\section*{Wafer curvature from tall, narrow, unpassivated lines}

\subsection*{The system and its conventions}

Parallel metal lines stand on the top face of a wafer. They run along $x$, have width $w$, height $h$ and pitch $p$, and cover the area fraction $f=w/p$. The gaps between them are empty. The wafer has thickness $h_s$, Young's modulus $E_s$ and Poisson's ratio $\nu_s$, and it is elastically isotropic in its plane. The lines have Young's modulus $E_f$.

The misfit $e$ is the elastic strain along a line while the wafer is held flat, positive in tension. The height $z$ is measured upward from the wafer's midplane, and $u(x,y)$ is the upward deflection. The curvatures are
\begin{equation}
\kappa_\parallel=\frac{\partial^2u}{\partial x^2},\qquad
\kappa_\perp=\frac{\partial^2u}{\partial y^2},
\label{eq:curv}
\end{equation}
so a positive curvature lifts the edges above the centre.

The premises are $w\ll h\ll h_s$, $p\ll h_s$, linear elasticity, free wafer edges, and deflections small compared with $h_s$. The results below hold to leading order in these ratios, away from the wafer edges and line ends.

\textbf{Predict.} How much force do the lines exert along $x$, and how much along $y$, per unit width of wafer?

The sidewalls and top of each line are free. The tractions on its base therefore have no net transverse force, no net vertical force and no net moment about the line axis. By Saint-Venant's principle, the transverse stress they cause is confined to a height of order $w$ above the base. Its share of the force is of order $w/h$, which vanishes in the tall-line limit. What remains is uniaxial stress $E_fe$ along the line. Averaged over the pitch, the forces per unit width are
\begin{equation}
N_x=N=f\,h\,E_f\,e,\qquad N_y=0 .
\label{eq:force}
\end{equation}

\subsection*{An attempt that is wrong}

\textbf{This attempt contains an error and ends in a wrong answer.} Read it with one question in mind: which line would you refuse to sign?

\emph{Step 1.} The lines pull on the top face with the force $N$ of \eqref{eq:force}.

\emph{Step 2.} The wafer is a plate loaded at its surface, so its stiffness is taken to be the biaxial modulus $E_s/(1-\nu_s)$. The curvature along the lines becomes
\begin{equation}
\kappa_\parallel^{\text{wrong}}
=\frac{6N}{h_s^2}\,\frac{1-\nu_s}{E_s}.
\label{eq:wrong}
\end{equation}

\emph{Step 3.} No moment acts across the lines, so the wafer bends the opposite way in that direction:
\begin{equation}
\kappa_\perp^{\text{wrong}}=-\nu_s\,\kappa_\parallel^{\text{wrong}} .
\label{eq:wrongperp}
\end{equation}

\emph{Wrong answer.} Inserting $N$ gives
\begin{equation}
\kappa_\parallel^{\text{wrong}}
=\frac{6(1-\nu_s)\,f\,h\,E_f\,e}{E_s h_s^2}.
\label{eq:wronganswer}
\end{equation}
The dimensions are right, and tension gives the right sign. Neither check can detect a wrong dimensionless factor.

\subsection*{The symptom}

Load the same wafer twice: once with $N$ along $x$, once with $N$ along $y$. Because the problem is linear, the curvatures add.

\textbf{Predict.} What curvature should result when both loads act together? Find it without using the attempt above.

With equal loads the wafer bends equally in both directions, with $\kappa_x=\kappa_y=\kappa$. Each bending strain is $-z\kappa$, and the biaxial modulus relates it to the bending stress. The moment of $N$ about the midplane is $Nh_s/2$, so
\begin{equation}
\frac{E_s}{1-\nu_s}\,\frac{h_s^3}{12}\,\kappa=\frac{Nh_s}{2}
\quad\Longrightarrow\quad
\kappa=\frac{6N(1-\nu_s)}{E_sh_s^2}.
\label{eq:biax}
\end{equation}
Now build the same state from the attempt. The $x$ direction receives $\kappa_\parallel^{\text{wrong}}$ from the first load and $\kappa_\perp^{\text{wrong}}$ from the second:
\begin{equation}
\kappa_\parallel^{\text{wrong}}+\kappa_\perp^{\text{wrong}}
=\frac{6N(1-\nu_s)^2}{E_sh_s^2}.
\label{eq:symptom}
\end{equation}
The factor $1-\nu_s$ appears twice. For $0<\nu_s<1$, equations \eqref{eq:biax} and \eqref{eq:symptom} disagree, so the attempt fails.

\subsection*{The faulty line}

\textbf{Predict.} Is the fault in the force, in the modulus, or in the ratio of the two curvatures?

The faulty line is \eqref{eq:wrong}. The biaxial modulus relates stress to strain when the two in-plane strains are equal. For bending strains this requires $\kappa_\perp=\kappa_\parallel$. The next line of the attempt, \eqref{eq:wrongperp}, sets $\kappa_\perp=-\nu_s\kappa_\parallel$. The two steps describe different deformations.

The moment balance shows what is missing. Write the bending stiffness of the plate as
\begin{equation}
D=\frac{E_sh_s^3}{12(1-\nu_s^2)} .
\label{eq:D}
\end{equation}
With the attempt's curvatures, the wafer's resisting moment per unit width is
\begin{equation}
D\left(\kappa_\parallel^{\text{wrong}}+\nu_s\kappa_\perp^{\text{wrong}}\right)
=(1-\nu_s)\,\frac{Nh_s}{2}.
\label{eq:deficit}
\end{equation}
The applied moment is $Nh_s/2$. A fraction $\nu_s$ of it is left unbalanced.

\subsection*{The mended derivation}

Start from strains that leave both curvatures free. Let $a_x$ and $a_y$ be the midplane strains:
\begin{equation}
\varepsilon_{xx}=a_x-z\kappa_\parallel,\qquad
\varepsilon_{yy}=a_y-z\kappa_\perp .
\label{eq:strain}
\end{equation}
The wafer is in plane stress, so
\begin{equation}
\sigma_{xx}=\frac{E_s}{1-\nu_s^2}\left(\varepsilon_{xx}+\nu_s\varepsilon_{yy}\right),
\qquad
\sigma_{yy}=\frac{E_s}{1-\nu_s^2}\left(\varepsilon_{yy}+\nu_s\varepsilon_{xx}\right).
\label{eq:stress}
\end{equation}
No external load acts on the wafer with its lines. On a cut normal to $x$, the total force and the total moment about the midplane must vanish:
\begin{equation}
\int_{-h_s/2}^{h_s/2}\sigma_{xx}\,dz+N=0,\qquad
\int_{-h_s/2}^{h_s/2}z\,\sigma_{xx}\,dz+\frac{Nh_s}{2}=0 .
\label{eq:balance}
\end{equation}
On a cut normal to $y$ the same conditions hold without $N$, because $N_y=0$.

\textbf{Predict.} Which terms of \eqref{eq:strain} survive in the moment integral?

The midplane strains multiply $z$, which integrates to zero over the symmetric interval. The curvature terms multiply $z^2$, whose integral is $h_s^3/12$. The two moment conditions become
\begin{equation}
D(\kappa_\parallel+\nu_s\kappa_\perp)=\frac{Nh_s}{2},\qquad
D(\kappa_\perp+\nu_s\kappa_\parallel)=0 .
\label{eq:moments}
\end{equation}

\textbf{Predict.} Before solving, decide the sign of $\kappa_\perp$ for lines in tension.

The second condition gives $\kappa_\perp=-\nu_s\kappa_\parallel$, so the wafer takes a saddle shape for $\nu_s>0$. Inserting this into the first condition produces the factor $1-\nu_s^2$, which cancels the one in $D$:
\begin{equation}
D(1-\nu_s^2)\,\kappa_\parallel
=\frac{E_sh_s^3}{12}\,\kappa_\parallel=\frac{Nh_s}{2}.
\label{eq:cancel}
\end{equation}
The uniaxial modulus $E_s$ has appeared by itself. With $N$ from \eqref{eq:force},
\begin{equation}
\boxed{\;
\kappa_\parallel=\frac{6\,f\,h\,E_f\,e}{E_sh_s^2},\qquad
\kappa_\perp=-\nu_s\,\kappa_\parallel\;}
\label{eq:result}
\end{equation}

Repeat the test that exposed the error. Two crossed loads now give $(1-\nu_s)\kappa_\parallel$ in each direction, which agrees with \eqref{eq:biax}. The factor $1-\nu_s$ enters once, through the curvature that each load causes in the other direction.

The force conditions show how far the wafer relaxes the lines. They give $a_x=-N/(E_sh_s)$, and the strain at the top face is
\begin{equation}
a_x-\frac{h_s}{2}\kappa_\parallel=-\frac{4N}{E_sh_s}
=-\frac{4fhE_f}{E_sh_s}\,e .
\label{eq:relax}
\end{equation}
The relative loss of misfit is thus proportional to $h/h_s$ and vanishes in the thick-wafer limit.

\subsection*{The size of the error for a tungsten grating on silicon}

Take a Si(111) wafer. Its in-plane isotropy follows from the cubic compliances
\begin{equation}
s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{44}=\frac{1}{C_{44}} .
\label{eq:compliance}
\end{equation}
Let $\mathbf d$ and $\mathbf t$ be perpendicular unit vectors in the (111) plane, with components along the cube axes
\begin{equation}
d_i=\sqrt{\tfrac23}\cos\!\left(\theta-\tfrac{2\pi i}{3}\right),\quad
t_i=-\sqrt{\tfrac23}\sin\!\left(\theta-\tfrac{2\pi i}{3}\right),\quad i=0,1,2 .
\label{eq:vectors}
\end{equation}
Set $J=s_{11}-s_{12}-s_{44}/2$. Unit tension along $\mathbf d$ causes the strain $s_{12}+J\sum_i d_i^4+s_{44}/2$ along $\mathbf d$, the strain $s_{12}+J\sum_i d_i^2t_i^2$ along $\mathbf t$, and the tensor shear strain $J\sum_i d_i^3t_i$ between them. The three sums are $1/2$, $1/6$ and $0$ for every $\theta$. Hence the in-plane response does not depend on direction, and
\begin{equation}
\frac1{E_s}=s_{12}+\frac J2+\frac{s_{44}}2,\qquad
\nu_s=-E_s\left(s_{12}+\frac J6\right).
\label{eq:si111}
\end{equation}
The compiled values of Oses 2018 are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $E_s=$ 169 GPa and $\nu_s=$ 0.262.

The tungsten lines are represented by a model metal with an assumed Young's modulus of 400 GPa and an assumed misfit of 0.001. The absolute curvatures below belong to this model. The lines are 40 nm wide and 1000 nm high, at a pitch of 80 nm. The wafer piece is 0.725 mm thick and has square edges 50 mm long, parallel and perpendicular to the lines.

The area fraction is 0.50, and the line force is 200 N/m. By \eqref{eq:relax}, the wafer relaxes the misfit by 0.65 percent, which the leading-order result leaves out. The rise is measured from the centre of the piece to the middle of an edge that the line direction meets. It equals $\kappa_\parallel L^2/8$, where $L$ is the edge length.

\begin{center}
\begin{tabular}{lcc}
Quantity & Wrong attempt & Mended result\\ \hline
$\kappa_\parallel$ (1/m) & 0.00997 & 0.0135\\
$\kappa_\perp$ (1/m) & −0.00261 & −0.00354\\
Radius along the lines (m) & 100 & 74.0\\
Rise along the lines ($\mu$m) & 3.12 & 4.22
\end{tabular}
\end{center}

The relative error of either curvature is
\begin{equation}
\frac{\kappa_\parallel^{\text{wrong}}-\kappa_\parallel}{\kappa_\parallel}=-\nu_s .
\label{eq:error}
\end{equation}
On Si(111) the attempt therefore underestimates the magnitude of the curvature by 26.2 percent. The assumed modulus and misfit cancel from this ratio.

The plot below shows the deflection $u$ of the wafer piece, measured from its centre, on the two sections through the centre along $x$ and $y$, for the model grating with $f=$ 0.50, $h=$ 1000 nm, $e=$ 0.001 and $h_s=$ 0.725 mm. The mended result gives a saddle that rises along the lines and falls less steeply across them. The wrong attempt also gives a saddle, but one that is too shallow in both directions.

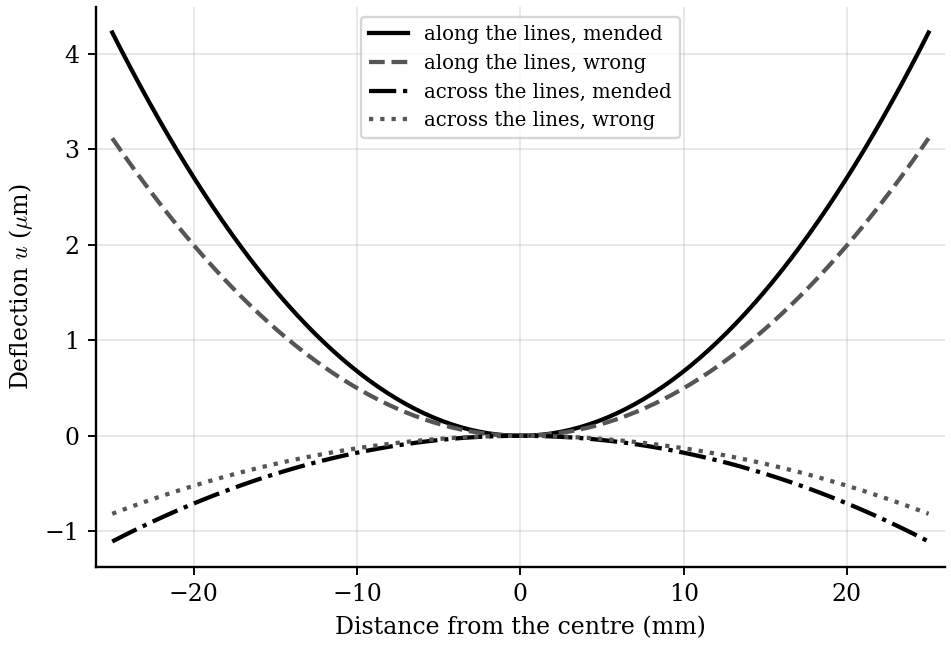

\textbf{Predict.} If the wrong formula is used to obtain the misfit from a known curvature, is the misfit too large or too small?

It is too large, because the formula credits the wafer with too much stiffness. Solving \eqref{eq:wronganswer} for the misfit and inserting the correct curvature gives
\begin{equation}
e^{\text{wrong}}=\frac{e}{1-\nu_s}.
\label{eq:inverse}
\end{equation}
For the model grating this turns the misfit of 0.001 into 0.00136, an excess of 35.5 percent.